# Antimony segregation in GaAs beyond the dilute limit

## The exchange model

GaAs is grown over an antimony-containing layer. Each Sb-free monolayer arrives at once and exchanges group-V atoms with the layer beneath for the monolayer time $t$. Deeper layers are frozen, nothing desorbs, and sites are occupied at random. The upward and downward exchange rates $P_1$ and $P_2$ are thermally activated and independent of composition, with $K=P_1/P_2>1$.

Let $b$ and $s$ be the Sb fractions on the anion sites of the buried and surface layers. Initially $b=c$ and $s=0$, so $b+s=c$ throughout. The segregation fraction $R$ is the value of $r=s/c$ after time $t$.

## Where dilution enters

An Sb atom needs an As partner to change layers, so at elapsed time $t'$

$$\frac{ds}{dt'}=P_1b(1-s)-P_2s(1-b).$$

With $u=(P_1+P_2)t'$, $a=K/(1+K)$ and $\delta=(K-1)/(K+1)$, this becomes

$$\frac{dr}{du}=a-r-c\,\delta\,r(1-r).\tag{1}$$

The dilute limit replaces the site-blocking factors $1-s$ and $1-b$ by one, which removes the last term. With $\tau=(P_1+P_2)t$,

$$R_0=\frac{K}{1+K}\left(1-e^{-\tau}\right).$$

Cold or fast growth ($\tau\ll1$) is kinetically limited, $R_0\approx P_1t$. Hot or slow growth ($\tau\gg1$) is equilibrium limited, $R_0\approx a$.

## The first correction

Insert $r=r_0+cr_1+\dots$, with $r_0=a(1-e^{-u})$, into (1). The terms of first order in $c$ give

$$\frac{dr_1}{du}+r_1=-\delta\,r_0(1-r_0),\qquad r_1(0)=0.$$

The integrating factor $e^u$ yields $R=R_0+cR_1+O(c^2)$, where

$$
\begin{aligned}
R_1&=-\delta\int_0^\tau e^{u-\tau}\,r_0(1-r_0)\,du\\
&=-a\delta\left[(1-e^{-\tau})(1-a-ae^{-\tau})+\delta\,\tau e^{-\tau}\right].
\end{aligned}
$$

The integrand is positive, so blocking reduces segregation. The relative correction $cR_1/R_0$ approaches $-c\delta\tau/2$ for fast growth and $-c\delta/(1+K)$ for slow growth.

To check the truncation, set $q=c\delta$ and integrate (1) by separating variables:

$$R=\frac{2a}{1+q+D\coth(D\tau/2)},\qquad D=\sqrt{(1+q)^2-4aq}.\tag{2}$$

## Size at low and high growth rates

Take $P_i=\nu\exp(-E_i/k_BT)$ with assumed model parameters $\nu$ = 1 × 10¹³ s⁻¹, $E_1$ = 2.0 eV and $E_2$ = 2.2 eV; the results below belong to this model. At 800 K, $P_1$ = 2.52 s⁻¹, $P_2$ = 0.138 s⁻¹ and $K$ = 18.2.

The table uses $c$ = 0.2. Its last column is the relative increase, from (2), in the Sb fraction $c(1-R)$ frozen into the buried layer.

| $1/t$ (monolayers/s) | $\tau$ | $R_0$ | $cR_1/R_0$ (%) | $R/R_0-1$ from (2) (%) | Extra buried Sb (%) |
|---|---|---|---|---|---|
| 0.1 | 26.5 | 0.948 | -0.93 | -1.11 | 20.2 |
| 1 | 2.65 | 0.881 | -2.96 | -3.26 | 24.2 |
| 10 | 0.265 | 0.221 | -1.92 | -1.90 | 0.5 |

At all three rates the first correction matches the full shift to within one fifth. The shift is largest at the middle rate. In slow growth $1-R_0$ is just 0.0521, so the relative change in buried Sb is more than ten times that in $R$.

At what growth rate does site blocking reduce $R$ the most? The plot follows the relative shift $R/R_0-1$ from (2) and its first-order estimate $cR_1/R_0$ against $1/t$, at 800 K and $c$ = 0.2: both dip deepest near $\tau=1$, where the kinetic and equilibrium regimes meet. In fast growth the two curves merge and tend to zero, while in slow growth the first correction levels off at $-c\delta/(1+K)$ = -0.93%, a little short of the full shift of -1.11%.

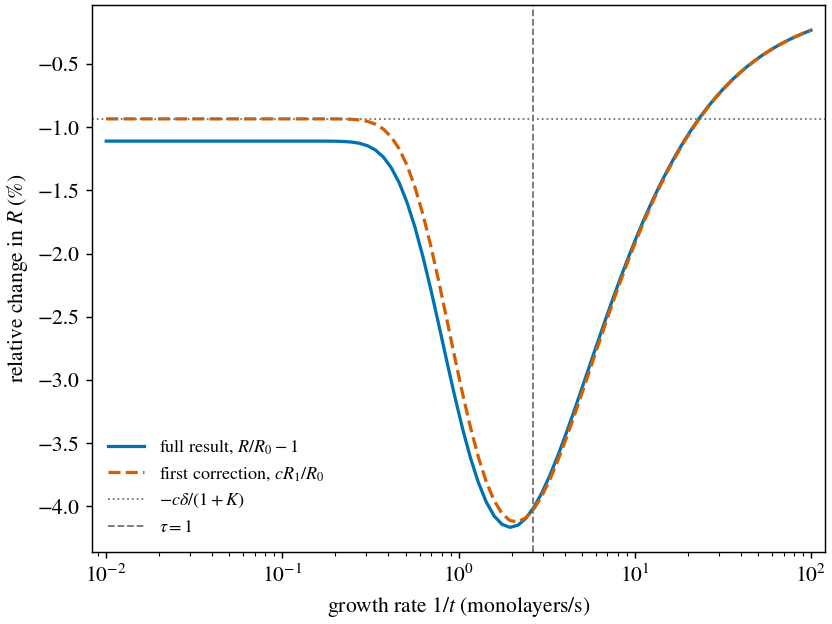

The next monolayer starts from $cR$, so the surface Sb falls with a local decay length $\ell=-1/\ln R$, in monolayers. At this composition, replacing $R_0$ by (2) shortens $\ell$ from 18.7 to 15.5 monolayers at the lowest growth rate, and from 0.662 to 0.654 at the highest. As the cap grows, $c$ falls and $\ell$ returns to its dilute value.